\textbf{Student:} Why should the repair of a ZnO film through an SiO$_2$ cap start linearly in time and then slow down?

\textbf{Lecturer:} Three cells show it. Cut the film into slices of width $h$, each with immobile vacancies of density $N_v$ and initially no mobile oxygen. Oxygen diffuses with constant coefficient $D$, and one atom removes one vacancy, instantly and irreversibly. The cells are therefore repaired in order, and the mobile density $c_n$ vanishes in the first unfinished cell, $n$.

The cap, of thickness $L$ and permeability $P$, neither stores nor consumes oxygen. It passes the flux $k(C_s-C_0)$, where $k=P/L$, $C_0$ is the mobile density just beneath it, and $C_s\ll N_v$ is that density in equilibrium with the gas.

Place each cell's density at its centre. The resistance (density drop per flux) from the gas to centre $j$ is
\begin{equation}
R_j=\frac1k+\left(j-\frac12\right)\frac hD .
\end{equation}
With steady flux, cell $j$ receives $C_s/R_j$ until it has taken $N_vh$ atoms per area. Cell $n$ thus finishes at
\begin{equation}\label{eq:cells}
t_n=\frac{N_vh}{C_s}\sum_{j=1}^nR_j=\frac{N_v}{C_s}\left(\frac{nh}{k}+\frac{n^2h^2}{2D}\right).
\end{equation}

\textbf{Student:} Three cells are hardly a continuum.

\textbf{Lecturer:} Then compare. A sharp front at depth $x$, fed by steady flux, obeys $N_v\dot x=C_s/(1/k+x/D)$. Integrating from $x(0)=0$ gives the general law,
\begin{equation}\label{eq:front}
\frac{x^2}{2D}+\frac xk=\frac{C_st}{N_v}.
\end{equation}
At $x=nh$ this is exactly Eq.~\eqref{eq:cells}: resistance is linear in depth, so its centre value equals its cell average. With a fraction $f$ of cell $n$ repaired, $x=(n-1+f)h$, the cell model lags by $N_vh^2f(1-f)/(2DC_s)$.

\textbf{Student:} Cap and film resistances match at $x=D/k$. Isn't that the crossover?

\textbf{Lecturer:} That compares instantaneous resistances. The accumulated times, the two terms of Eq.~\eqref{eq:front}, match at $x_c=2D/k$, because the film's resistance averaged over the advance is half its final value. For $x\ll x_c$, $x\simeq kC_st/N_v$; for $x\gg x_c$, $x\simeq\sqrt{2DC_st/N_v}$. The growth exponent,
\begin{equation}
\frac{d\ln x}{d\ln t}=\frac{x_c+x}{x_c+2x},
\end{equation}
falls from $1$ to $1/2$, passing $2/3$ at $x_c$.

\textbf{Student:} And in numbers?

\textbf{Lecturer:} Assume the model values $h=10$ nm, $L=5$ nm, $P=50$ nm$^2$/s, $D=100$ nm$^2$/s, $C_s=10^{16}$ cm$^{-3}$ and $N_v=10^{19}$ cm$^{-3}$. Then $k=10$ nm/s and $x_c=20$ nm, and Eq.~\eqref{eq:cells} gives
\begin{center}
\begin{tabular}{cccc}
$n$ & cap term (s) & film term (s) & $t_n$ (s)\\
\hline
1 & 1000 & 500 & 1500 \\
2 & 2000 & 2000 & 4000 \\
3 & 3000 & 4500 & 7500
\end{tabular}
\end{center}
The cap term leads after one cell, the terms tie after two, and the film term leads after three.

The plot below shows the repaired depth against time for these values, on logarithmic axes, with the three finished cells lying exactly on the sharp-front curve. That curve bends from the cap's linear law toward the film's square-root law and stays below both. The two limits cross at $x_c=20$ nm after 2000 s, but the front needs twice as long, 4000 s, to reach that depth, because the cap and film times add.

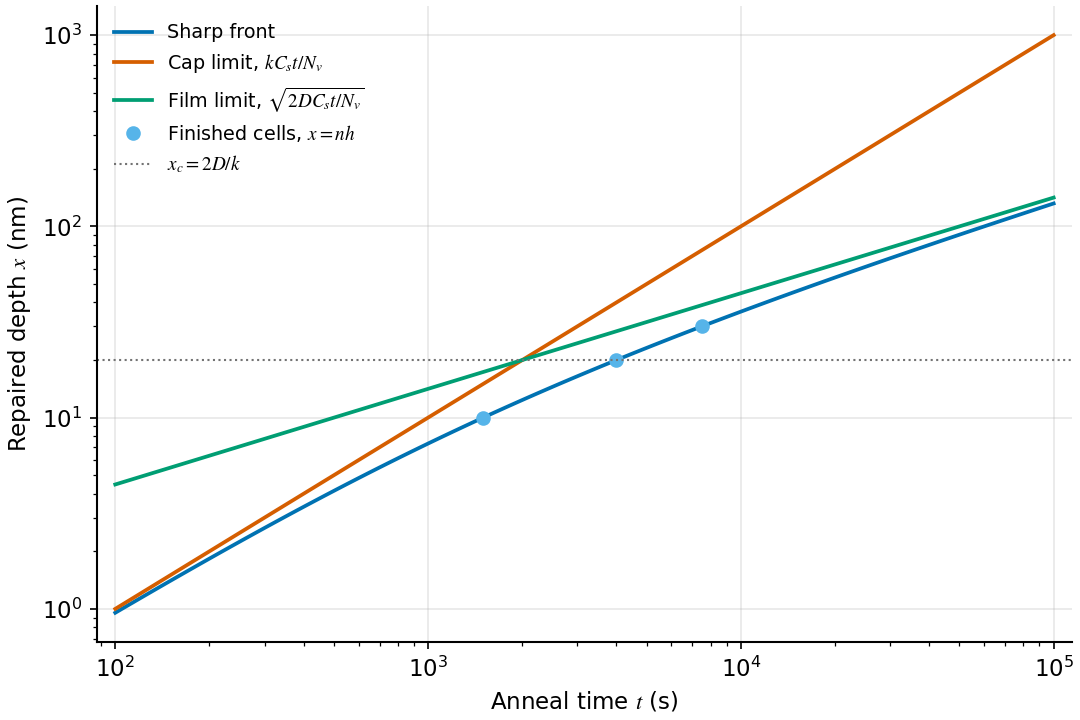

\textbf{Student:} But the flux isn't steady. Repaired cells also store mobile oxygen.

\textbf{Lecturer:} Keep the storage, then. Let $J_j$ be the flux into cell $j$ and $f_j$ its repaired fraction, so that $h(\dot c_j+N_v\dot f_j)=J_j-J_{j+1}$, with $J_{n+1}=0$. Multiply by $R_j$ and sum. The density drops telescope:
\begin{equation}
\frac{d}{dt}\sum_{j=1}^n hR_j(c_j+N_vf_j)=R_1J_1+\frac hD\sum_{j=2}^nJ_j=C_s-c_n=C_s .
\end{equation}
The finishing time with storage, $t_n^*$, therefore satisfies
\begin{equation}
C_st_n^*=h\sum_{j=1}^nR_j\left[N_v+c_j(t_n^*)\right].
\end{equation}
The maximum principle gives $0\le c_j\le C_s$, so
\begin{equation}
t_n\le t_n^*\le\left(1+\frac{C_s}{N_v}\right)t_n .
\end{equation}
For any number of cells, storage lengthens the anneal by at most the fraction $C_s/N_v$, here 0.10\%.